\section*{Resistance of a vacancy-depleted Mott--Schottky layer}

\subsection*{Statement}

A space-charge layer occupies $0<x<w$ beside a positively charged grain-boundary core at $x=0$. It contains immobile, singly charged acceptors of number density $A$. Oxygen vacancies of charge $+2e$ carry the current, with $e>0$. The electrostatic potential $\phi$ is measured from the bulk, and $\phi(0)=\phi_0>0$. With permittivity $\varepsilon$, temperature $T$ and
\begin{equation}
u=\frac{e\phi_0}{kT},
\end{equation}
the width of the layer and its mean vacancy resistivity are
\begin{equation}
w=\sqrt{\frac{2\varepsilon\phi_0}{eA}},\qquad
M\equiv\frac{\langle\rho\rangle}{\rho_\infty}
=\int_0^1 e^{2us^2}\,ds
\simeq\frac{e^{2u}}{4u}\quad(u\gg1).
\label{eq:result}
\end{equation}
Here $\rho_\infty$ is the vacancy resistivity of the bulk, and $\langle\rho\rangle$ is the average of $\rho(x)$ over $0<x<w$. A layer of cross-section $S$ has the resistance
\begin{equation}
R=\frac{\rho_\infty w}{S}\,M\simeq\frac{\rho_\infty w}{S}\,\frac{e^{2u}}{4u}.
\label{eq:R}
\end{equation}

\subsection*{Premises}

\begin{enumerate}
\item The problem is one-dimensional, and $\varepsilon$ and $A$ are uniform.
\item The charge density is $-eA$ for $0<x<w$ and zero for $x>w$. The vacancy charge is thus left out of Poisson's equation inside the layer, and it balances the acceptors outside.
\item The vacancies are dilute and have a uniform mobility. Their equilibrium density follows the Boltzmann law.
\item The current is steady and small enough for linear response. $R$ is the drop of the vacancy electrochemical potential, divided by $2e$ and by the vacancy current.
\end{enumerate}

\subsection*{Model values}

The setting is a model grain boundary of the kind formed in Fe-doped SrTiO$_3$, at 600 K and with an acceptor density of 10¹⁹ cm$^{-3}$. The relative permittivity at this temperature is assumed to be 150, and the barrier is assumed to be 0.5 V. These inputs give $u=$ 9.67 and $w=$ 28.8 nm. The results below belong to this model.

The resistance is expressed as the thickness of bulk material that has the same resistance and cross-section,
\begin{equation}
\ell=\frac{RS}{\rho_\infty}=wM .
\end{equation}
This quantity requires no value of $\rho_\infty$.

\subsection*{A wrong attempt}

\textbf{The following derivation is wrong.} The vacancy density at the core edge is smaller than in the bulk by the factor $e^{-2u}$, so the resistivity there is $\rho(0)=\rho_\infty e^{2u}$. The layer has the width $w$. Therefore
\begin{equation}
R_{\text{wrong}}=\frac1S\int_0^w\rho(x)\,dx
=\frac{\rho(0)\,w}{S}
=\frac{\rho_\infty w}{S}\,e^{2u}.
\label{eq:wrong}
\end{equation}
For the model boundary this gives the wrong equivalent thickness $\ell_{\text{wrong}}=$ 7.23 m.

\subsection*{The symptom}

Equation~\eqref{eq:wrong} makes the mean resistivity equal to the peak resistivity, although the resistivity falls from $\rho_\infty e^{2u}$ at the core edge to $\rho_\infty$ at $x=w$. A cut at the middle of the layer turns this into a contradiction. The potential there is $\phi_0/4$, as the profile in Eq.~\eqref{eq:phi} shows, so the resistivity is $\rho_\infty e^{u/2}$. The inner half nowhere exceeds the peak value, and the outer half nowhere exceeds the midpoint value. Hence
\begin{equation}
M\le\frac{e^{2u}+e^{u/2}}{2}<e^{2u}\qquad(u>0).
\end{equation}
For the model boundary the equivalent thickness can be at most 3.61 m, which is less than the value claimed by the wrong attempt.

\subsection*{The faulty line}

The fault is the second equality in Eq.~\eqref{eq:wrong}, which replaces $\int_0^w\rho\,dx$ by $\rho(0)w$. That step requires a uniform resistivity. The width $w$ is the range over which the potential varies, whereas for $u\gg1$ the integral is governed by the much steeper fall of $\rho$ next to the core.

\subsection*{Mended derivation}

\paragraph{Potential.} Poisson's equation in the layer is
\begin{equation}
\frac{d^2\phi}{dx^2}=\frac{eA}{\varepsilon},\qquad
\phi(w)=0,\quad \phi'(w)=0 .
\end{equation}
Two integrations from $x=w$ give $\phi=eA(w-x)^2/(2\varepsilon)$. The condition $\phi(0)=\phi_0$ fixes the width stated in Eq.~\eqref{eq:result}, and the profile becomes
\begin{equation}
\phi(x)=\phi_0\left(1-\frac xw\right)^2 .
\label{eq:phi}
\end{equation}

\paragraph{Resistivity.} A vacancy has the electrostatic energy $2e\phi$, so its density is $c=c_\infty e^{-2e\phi/kT}$. With uniform mobility, $\rho$ is proportional to $1/c$, and
\begin{equation}
\rho(x)=\rho_\infty\exp\!\left[2u\left(1-\frac xw\right)^2\right].
\end{equation}

\paragraph{Series sum.} In the steady state the same current crosses every plane, so the slices $dx$ add in series:
\begin{equation}
R=\frac1S\int_0^w\rho(x)\,dx
=\frac{\rho_\infty w}{S}\int_0^1e^{2us^2}\,ds,\qquad s=1-\frac xw .
\end{equation}
This is the integral form of $M$.

\paragraph{Large barrier.} The exponent is $2u-4ux/w+2ux^2/w^2$. The substitution $v=4ux/w$ gives
\begin{equation}
M=\frac{e^{2u}}{4u}\int_0^{4u}\exp\!\left(-v+\frac{v^2}{8u}\right)dv .
\label{eq:v}
\end{equation}
Over the whole range $v^2/(8u)\le v/2$, so the integrand is at most $e^{-v/2}$. At fixed $v$ it tends to $e^{-v}$ as $u\to\infty$. By dominated convergence the integral tends to $\int_0^\infty e^{-v}dv=1$, which proves the asymptotic form in Eq.~\eqref{eq:result}.

The first correction comes from the term $v^2/(8u)$ in the expansion of the exponential. Since $\int_0^\infty v^2e^{-v}dv=2$,
\begin{equation}
M=\frac{e^{2u}}{4u}\left[1+\frac1{4u}+O(u^{-2})\right].
\end{equation}
The remainder is of this order because the next term of the expansion is bounded by $v^4e^{-v/2}/(128u^2)$, which is integrable, and the part of the integrals beyond $v=4u$ is exponentially small.

\paragraph{Meaning of the factor.} At the core edge $d\ln\rho/dx=-4u/w$. The resistivity therefore starts to fall with the decay length $w/(4u)$, which is 0.744 nm in the model. To leading order the resistance is the peak resistivity times this decay length, divided by $S$.

Where in the layer does the resistance arise? The plot shows the potential and the resistivity across the model layer, each divided by its value at the core edge, for $T=$ 600 K, $A=$ 10¹⁹ cm$^{-3}$, a relative permittivity of 150 and $\phi_0=$ 0.5 V. The resistivity collapses close to the core while the potential still has most of its height, so the area under the resistivity curve, which is proportional to $R$, is only a thin sliver of the rectangle that the wrong attempt takes.

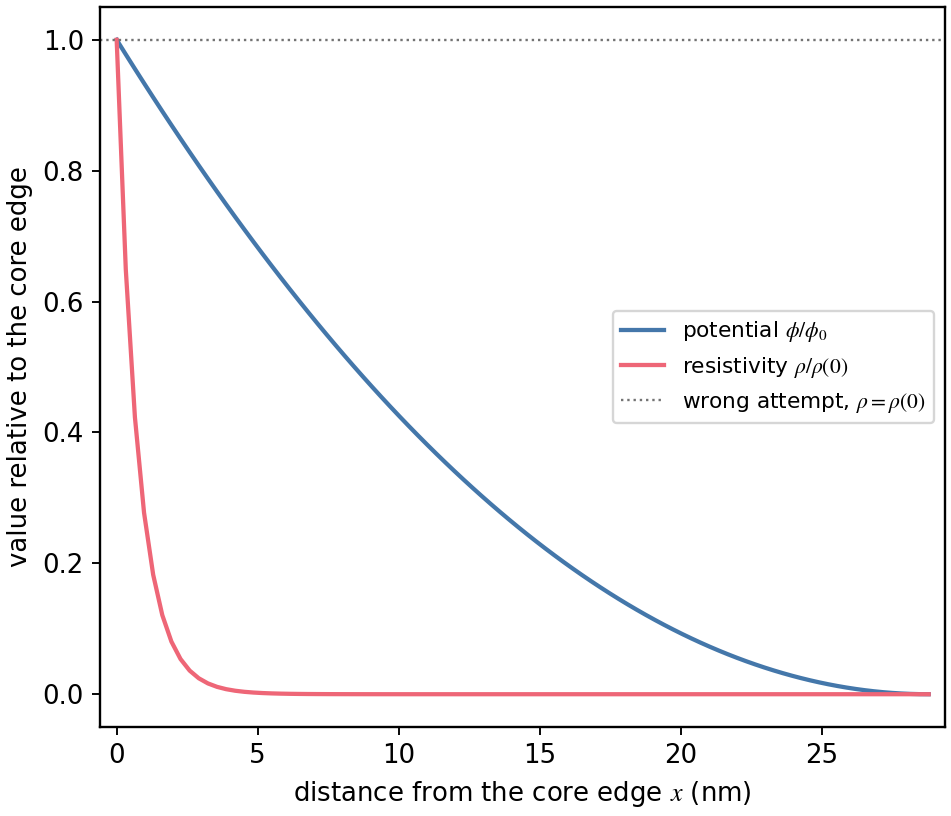

\subsection*{Size of the error}

\begin{center}
\begin{tabular}{lcc}
\hline
Evaluation & $\langle\rho\rangle/\rho_\infty$ & $\ell$ (m)\\
\hline
Integral $M$ & 6.67 × 10⁶ & 0.192\\
Asymptotic form $e^{2u}/(4u)$ & 6.49 × 10⁶ & 0.187\\
Wrong attempt $e^{2u}$ & 2.51 × 10⁸ & 7.23\\
\hline
\end{tabular}
\end{center}

The wrong attempt overstates the resistance of the layer by the factor 37.6. The asymptotic form lies below the integral by 2.7 per cent. If the boundary has two identical layers in series, one on each side of the core, both the right and the wrong layer resistance double, and the error factor stays the same.

The slip also distorts a barrier deduced from a resistance. If $M$ is known and is wrongly equated to $e^{2u}$, the deduced barrier is
\begin{equation}
\phi_{\text{wrong}}=\frac{kT}{2e}\ln M
\simeq\phi_0-\frac{kT}{2e}\ln(4u).
\end{equation}
With $M$ from the integral, the model gives 0.406 V in place of 0.5 V, so the barrier is understated by 93.8 mV.